# Parylene C in a blind hole: net sticking and penetration depth

## Model and conventions

- Blind cylindrical hole in silicon, diameter $d$, depth $H$. Depth $z$ runs from the mouth ($z=0$) to the floor ($z=H$).
- The wall already carries a parylene C film, so its rate constants are the same at every depth. The film stays thin compared with $d$, so $d$ is constant.
- A monomer striking the wall is accommodated (caught in a weakly bound state) with probability $s_0$. From that state it is incorporated into the polymer at rate $k_p$ or desorbs at rate $k_d$. Both rates are first order and independent of coverage.
- Monomers that are not incorporated leave the wall by the cosine law, with no memory of their arrival.
- Gas and wall share one temperature. Monomers do not collide with each other inside the hole. Surface diffusion is left out.
- $I(z)$ is the impact rate per wall area. Film thickness after time $t$ is $h(z)=\Omega\,s\,I(z)\,t$, with $\Omega$ the film volume per monomer and $s$ the net sticking probability per impact.

**Result.**

$$s=\frac{s_0k_p}{k_p+k_d},\qquad \frac{h(z)}{h(0)}=\frac{\cosh[(H-z)/L]}{\cosh(H/L)},\qquad L=\frac{d}{\sqrt{3s}}$$

The profile is the leading order for $s\ll1$ and $H\gg d$, with $H/L$ held fixed. Here $h(0)$ is the value of the profile at the mouth.

## Route 1: rate balance and diffusion

**Step 1: sticking from a steady population.** Let $N_a$ be the number of accommodated monomers per area:

$$\frac{dN_a}{dt}=s_0I-(k_p+k_d)N_a=0\;\Rightarrow\;N_a=\frac{s_0I}{k_p+k_d}$$

Incorporation per area is $k_pN_a$. Dividing by $I$ gives

$$s=\frac{k_pN_a}{I}=\frac{s_0k_p}{k_p+k_d}$$

**Step 2: diffusivity of the hole.** Let $n(z)$ be the monomer density and $\bar v$ the mean speed. For $s\ll1$ the wall sends back nearly all it receives, so impact and emission both equal $n\bar v/4$ to leading order.

Take a locally linear profile with slope $g=dn/dz$. A molecule crossing the plane $z$ at angle $\alpha$ to the axis left the wall at $z-\rho\cot\alpha$. Here $\rho$ is the distance back to the wall, projected on the cross-section. The net axial flux at one point of the plane is

$$J=\frac{\bar v}{4\pi}\int_0^{2\pi}\!d\varphi\int_0^{\pi}\!d\alpha\,\sin\alpha\cos\alpha\,\left(n-g\rho\cot\alpha\right)$$

The term in $n$ integrates to zero. The other one contains $\int_0^\pi\cos^2\alpha\,d\alpha=\pi/2$, so

$$J=-\frac{g\bar v}{8}\int_0^{2\pi}\rho\,d\varphi$$

Now average over the cross-section, of radius $a=d/2$. For one fixed direction, slice the disc into chords of length $c=2\sqrt{a^2-y^2}$. Distance to the wall, integrated along a chord, is $c^2/2$. Hence

$$\langle\rho\rangle=\frac{1}{\pi a^2}\int_{-a}^{a}2(a^2-y^2)\,dy=\frac{8a}{3\pi}=\frac{4d}{3\pi}$$

All directions are equivalent after this average, so $\int\rho\,d\varphi$ averages to $2\pi\langle\rho\rangle=8d/3$, and

$$J=-D\frac{dn}{dz},\qquad D=\frac{\bar vd}{3}$$

**Step 3: balance on a slice.** What the axial flux loses, the wall incorporates:

$$-\frac{\pi d^2}{4}\frac{dJ}{dz}=\pi d\,\frac{s\bar v}{4}\,n\;\Rightarrow\;\frac{d^2n}{dz^2}=\frac{3s}{d^2}\,n=\frac{n}{L^2}$$

The speed $\bar v$ cancels.

**Step 4: the floor.** The floor also sticks with probability $s$, so $-D\,n'(H)=s\bar v\,n(H)/4$. Write

$$n\propto\cosh\frac{H-z}{L}+b\,\sinh\frac{H-z}{L}$$

The floor condition becomes $Db/L=s\bar v/4$, hence

$$b=\frac{3sL}{4d}=\frac{\sqrt{3s}}{4}$$

As $s\to0$, $b\to0$ and the cosh remains. Since $I=n\bar v/4$ and $h\propto I$, the stated profile follows.

**Check by totals.** Incorporation on the side wall must equal the inflow at the mouth. With $n=A\cosh[(H-z)/L]$:

$$\int_0^H\pi d\,\frac{s\bar v}{4}\,n\,dz=\frac{\pi ds\bar vAL}{4}\sinh\frac HL,\qquad \frac{\pi d^2}{4}\,\frac{D A}{L}\sinh\frac HL=\frac{\pi d^3\bar vA}{12L}\sinh\frac HL$$

The two agree because $L^2=d^2/(3s)$.

## Route 2: the fate of single molecules

**Step 1: sticking as a race.** An accommodated monomer is still waiting at time $t$ with probability $e^{-(k_p+k_d)t}$. The probability that incorporation wins is

$$\int_0^\infty k_p\,e^{-(k_p+k_d)t}\,dt=\frac{k_p}{k_p+k_d}$$

Multiplying by the chance $s_0$ of being caught gives $s$. Each impact therefore returns the molecule to the gas with probability $1-s$.

**Step 2: unfold the hole.** Treat the floor as a mirror that incorporates nothing. Reflection in it turns the blind hole into a tube of length $2H$, open at both ends and supplied equally from both.

**Step 3: impact rate as a survival average.** Let $K(z,z')\,dz'$ be the probability that a molecule leaving the wall at $z$ next strikes between $z'$ and $z'+dz'$. Cosine emission is even in the axial direction, so $K$ depends on $|z-z'|$ and is symmetric.

With no deposition, equilibrium requires $I=I_0$ everywhere. The share arriving straight from the mouths is therefore $I_0m(z)$, with $m=1-\int_0^{2H}K\,dz'$. Deposition leaves this direct share unchanged:

$$I(z)=I_0m(z)+(1-s)\int_0^{2H}K(z,z')\,I(z')\,dz'$$

But $m(z)$ is also the probability that a molecule leaving $z$ exits without another impact. Iterating the equation gives

$$\frac{I(z)}{I_0}=\left\langle(1-s)^{\nu}\right\rangle$$

where $\nu$ is the number of impacts that a never-sticking molecule, started at $z$, makes before it exits.

**Step 4: variance of one hop.** Let $\alpha$ be the angle to the axis and $\varphi$ the angle in the cross-section from the inward normal. The cosine law has the density

$$\frac1\pi\sin^2\alpha\,\cos\varphi\,d\alpha\,d\varphi,\qquad 0<\alpha<\pi,\quad|\varphi|<\pi/2$$

The chord in the cross-section is $d\cos\varphi$, so the axial hop is $\Delta=d\cos\varphi\cot\alpha$. Its mean is zero by symmetry, and

$$\langle\Delta^2\rangle=\frac{d^2}{\pi}\int_0^\pi\cos^2\alpha\,d\alpha\int_{-\pi/2}^{\pi/2}\cos^3\varphi\,d\varphi=\frac{d^2}{\pi}\cdot\frac\pi2\cdot\frac43=\frac{2d^2}{3}$$

**Step 5: many hops.** Measure position as $X=z/L$ and impacts as $\tau=s\nu$, with $L=d/\sqrt{3s}$. Over an interval $\tau$ the variance of $X$ grows by

$$\frac{\tau}{s}\cdot\frac{2d^2}{3}\cdot\frac{3s}{d^2}=2\tau$$

The hops are independent, with equal distribution and finite variance. By Donsker's theorem, $X$ tends to Brownian motion of variance $2\tau$ as $s\to0$ at fixed $H/L$. At the same time $(1-s)^{\tau/s}\to e^{-\tau}$.

**Step 6: a conserved average.** Put $\eta=H/L$. A Gaussian increment $G$ of variance $2\tau$ has $\langle\cosh G\rangle=e^{\tau}$ and $\langle\sinh G\rangle=0$, so

$$\left\langle e^{-\tau}\cosh(X+G-\eta)\right\rangle=\cosh(X-\eta)$$

Thus $e^{-\tau}\cosh(X_\tau-\eta)$ keeps its mean. It is bounded until the exit time $\tau_e$ from the interval $(0,2\eta)$, so the optional stopping theorem applies. At either exit the cosh equals $\cosh\eta$:

$$\cosh\!\left(\frac zL-\eta\right)=\left\langle e^{-\tau_e}\right\rangle\cosh\eta$$

Therefore

$$\frac{I(z)}{I_0}=\frac{\cosh[(H-z)/L]}{\cosh(H/L)}$$

This is the profile of Route 1, obtained without a diffusion equation.

## Numbers for a model hole

Take $d$ = 10 µm and $H$ = 200 µm, with monomer at 298 K and 3 Pa. Assumed surface parameters: $s_0$ = 0.6, $k_p$ = 100 s⁻¹, $k_d$ = 10⁵ s⁻¹. The results are the model's; silicon enters through the shape of the hole.

**Gas collisions.** For an ideal gas of hard spheres with an assumed collision diameter $\sigma$ = 0.7 nm, the mean free path is

$$\lambda=\frac{k_BT}{\sqrt2\,\pi\sigma^2p}$$

This gives 630 µm, which exceeds the depth of the hole.

| Quantity | Value |
|---|---|
| net sticking $s$ | 5.99 × 10⁻⁴ |
| penetration length $L$ | 236 µm |
| $H/L$ | 0.848 |
| $h(H/2)/h(0)$ | 0.790 |
| $h(H)/h(0)$ | 0.724 |
| floor term $b$ | 0.0106 |

Keeping the floor term multiplies $h(z)/h(0)$ by

$$\frac{1+b\tanh[(H-z)/L]}{1+b\tanh(H/L)}$$

This factor lies between $1/(1+b)$ and 1, so the floor lowers the relative thickness by a fraction smaller than $b$.

The relative thickness $h(z)/h(0)$, without the floor term, is plotted against depth for three ratios $k_d/k_p$, with $d$ = 10 µm, $H$ = 200 µm, $s_0$ = 0.6 and $k_p$ = 100 s⁻¹ held fixed. The film thins towards the floor, where each curve levels off. Faster desorption makes the coating more even.

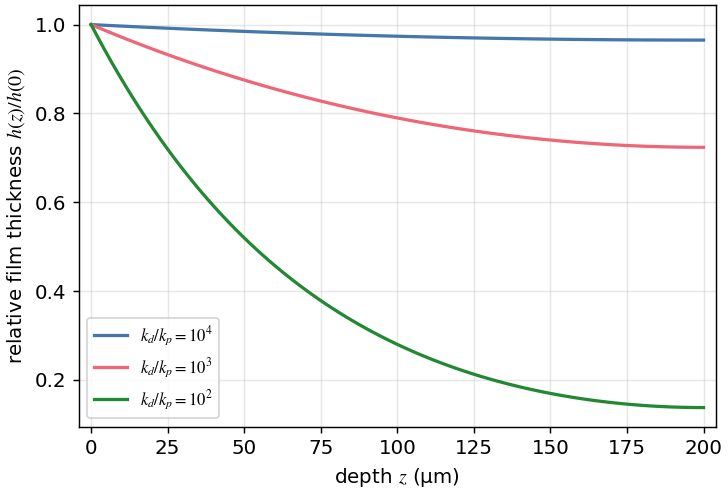

**Design form.** Let $C=h(H)/h(0)$ be the required thickness ratio at the bottom of the side wall. Inverting the profile and the sticking law gives

$$s=\frac13\left(\frac dH\,\operatorname{arcosh}\frac1C\right)^2,\qquad \frac{k_d}{k_p}=\frac{s_0}{s}-1$$

For $C$ = 0.9 in the same hole, $s$ must be 1.82 × 10⁻⁴, so $k_d/k_p$ must be 3300. The model's present ratio is 1000: desorption has to gain on incorporation. At fixed $s$, the thickness ratio depends on the hole through $H/d$ alone.

## What each route assumes

**Both routes:** the conventions listed at the start, a steady supply of monomer, $s\ll1$ and $H\gg d$.

**Route 1 assumes in addition:**

- a steady population of accommodated monomers;
- a density that is nearly linear over the hops that carry the flux, and an impact rate $n\bar v/4$ set by the local density;
- a mean speed $\bar v$, which cancels from $L$.

It lets the floor stick and obtains the size of that effect, $b=\sqrt{3s}/4$.

**Route 2 assumes in addition:**

- independent waiting times for incorporation and desorption;
- a mirror floor that takes no monomer;
- isotropic supply at the mouth with impact rate $I_0$;
- the limit $s\to0$ at fixed $H/L$, in which many hops add up to Brownian motion.

It uses neither a local density nor a speed. The geometry enters through the hop variance $2d^2/3$, where Route 1 uses the diffusivity $\bar vd/3$.